Hexagonal pyramids on a KOH-roughened nitride emitter: facet angle and area gain

PROBLEM

A thin-film light emitter of the GaN type is modelled as a wurtzite nitride film. Its exposed face is the N-polar c-plane (0 0 0 −1). Hot KOH has turned this face into hexagonal pyramids whose side faces all belong to {1 0 −1 −1}. A minus sign before an index stands for the bar.

Data
- Lattice parameters of the model film, assumed: a = 0.32 nm, c = 0.52 nm.
- Chip: square, edge w = 1 mm. Film thickness before the etch: t = 4000 nm.
- Chip 1: fully covered by equal pyramids with base side s₁ = 400 nm.
- Chip 2: the same, with s₂ = 800 nm.
- Chip 3: pyramids cover a fraction f = 0.8 of the projected area; the rest is flat c-plane.
- On chips 1 and 2 the apexes lie at the level of the original surface, and the bases are regular hexagons that tile the plane.
- At least t_min = 2500 nm of film must remain under the deepest points.

Find
(a) the angle θ between a facet and the base;
(b) the pyramid heights, and the largest base side that the film thickness allows;
(c) the area gain M = (true area)/(projected area) for chips 1 and 2;
(d) the area gain of chip 3;
(e) the response of M to a small change of c/a.

Areas refer to the roughened face alone, without the side walls of the chip.

SOLUTION

(a) Facet angle

Cartesian axes, with z along [0 0 0 1]:
a₁ = a (1, 0, 0)
a₂ = a (−1/2, √3/2, 0)
c-vector = c (0, 0, 1)

The outward direction of the etched face is −z.

A normal n of the plane (h k i l), with i = −(h + k), satisfies
n·a₁ = h, n·a₂ = k, n·(c-vector) = l.

For (1 0 −1 −1) these conditions are n·a₁ = 1, n·a₂ = 0, n·(c-vector) = −1. Solved:
n = (1/a, 1/(√3 a), −1/c)

Horizontal part: √(1/a² + 1/(3a²)) = 2/(√3 a).
Part along the outward direction −z: 1/c.

The angle between two planes equals the angle between their normals:

tan θ = [2/(√3 a)] / [1/c] = 2c/(√3 a)

A rotation by one sixth of a turn about z carries (1 0 −1 −1) into (0 1 −1 −1). Repeated, it gives all six facets of the pyramid. The rotation leaves the z-part of n unchanged, so all six have the same θ.

Numbers:
tan θ = 2 × 0.52 nm / (√3 × 0.32 nm) = 1.88
θ = 61.9°

(b) Heights and film thickness

Since n·a₂ = 0, the facet cuts the base plane along a₂. The base edges are therefore parallel to the a-axes.

Distance from the base centre to an edge: p = √3 s/2.
Height:

h = p tan θ = (√3 s/2) · 2c/(√3 a) = s c/a

Chip 1: h₁ = 400 nm × 1.625 = 650 nm
Chip 2: h₂ = 800 nm × 1.625 = 1300 nm

A ridge between two facets runs from a base corner, at distance s from the centre, to the apex. Its angle ψ with the base obeys tan ψ = h/s = c/a, so ψ = 58.4°. The ridge is less steep than the facet.

With the apexes at the original level, the base outlines lie at depth h. The condition t − h ≥ t_min gives

s ≤ s_max = (t − t_min) a/c
s_max = (4000 nm − 2500 nm) / 1.625 = 923 nm

Both chips meet the condition. Under the base outlines of chip 2 there remain t − h₂ = 2700 nm.

(c) Area gain at full coverage

Let z′(x, y) be the surface height measured outward, with one value at each point of the projected area A₀. On every facet the slope is |∇z′| = tan θ. Ridges, apexes and valley lines have zero area. Hence

A = ∫ √(1 + |∇z′|²) dx dy = A₀ √(1 + tan²θ)

M = A/A₀ = 1/cos θ = √(1 + 4c²/(3a²))

The side s has dropped out. The integral uses the slope alone, so M is also the same for a continuous surface on which pyramids of different sizes meet or are cut off by neighbours, provided that every facet belongs to {1 0 −1 −1}.

Numbers:
M = √(1 + 1.88²) = 2.13
A₀ = w² = 1 mm²
A = M A₀ = 2.13 mm² for chip 1 and for chip 2

Check by counting. One pyramid has
- base area 3√3 s²/2,
- slant height ℓ = √(h² + p²),
- facet area 6 · (s ℓ/2) = 3 s ℓ.

The number per chip is N = A₀/(3√3 s²/2). Pyramids cut by the chip edge count by their share of base area; their facet area has the same share, because every facet has the same slope.

Chip 1
ℓ₁ = 737 nm
3 s₁ ℓ₁ = 8.84 × 10⁵ nm²
N₁ = 2.41 × 10⁶
N₁ · 3 s₁ ℓ₁ = 2.13 mm²

Chip 2
ℓ₂ = 1470 nm
3 s₂ ℓ₂ = 3.54 × 10⁶ nm²
N₂ = 6.01 × 10⁵
N₂ · 3 s₂ ℓ₂ = 2.13 mm²

Doubling s multiplies the facet area of one pyramid by 4 and divides the number of pyramids by 4. The total stays the same.

(d) Partial coverage

The covered part f A₀ contributes f A₀ M. The flat part contributes (1 − f) A₀. Thus

M_f = f M + (1 − f) = 1 + f (M − 1)

Chip 3:
M_f = 1 + 0.8 × (2.13 − 1) = 1.90
A = M_f A₀ = 1.90 mm²

M_f depends on the covered fraction, and again not on the pyramid sizes.

(e) Response to c/a

Put r = c/a, so that M = √(1 + 4r²/3). Then

d ln M / d ln r = (4r²/3)/(1 + 4r²/3) = tan²θ/(1 + tan²θ) = sin²θ

Here sin²θ = 0.779. To first order, a ratio c/a larger by 1 % makes M larger by 0.779 %. This is how an error in the assumed lattice parameters passes into the area gain.

The first-order line touches the full curve of M at the ratio of the model film, c/a = 1.625, and falls below it on both sides, most clearly towards small ratios. Both are plotted against c/a for full coverage, and the line has the slope that sin²θ = 0.779 gives at the model ratio.

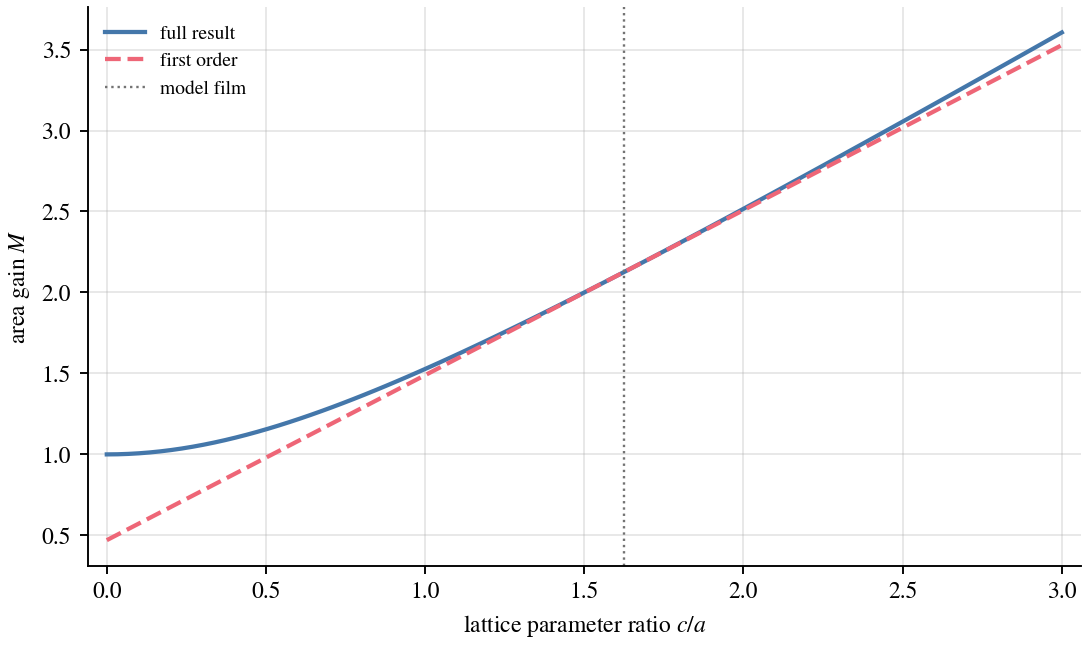

RESULTS FOR THE MODEL FILM

(a) θ = 61.9°
(b) h₁ = 650 nm, h₂ = 1300 nm, s_max = 923 nm
(c) M = 2.13 for both chips
(d) M_f = 1.90
(e) d ln M / d ln(c/a) = 0.779

Premises used: wurtzite lattice, {1 0 −1 −1} facets throughout the covered area, flat c-plane elsewhere, and a surface height with one value at each point of the base.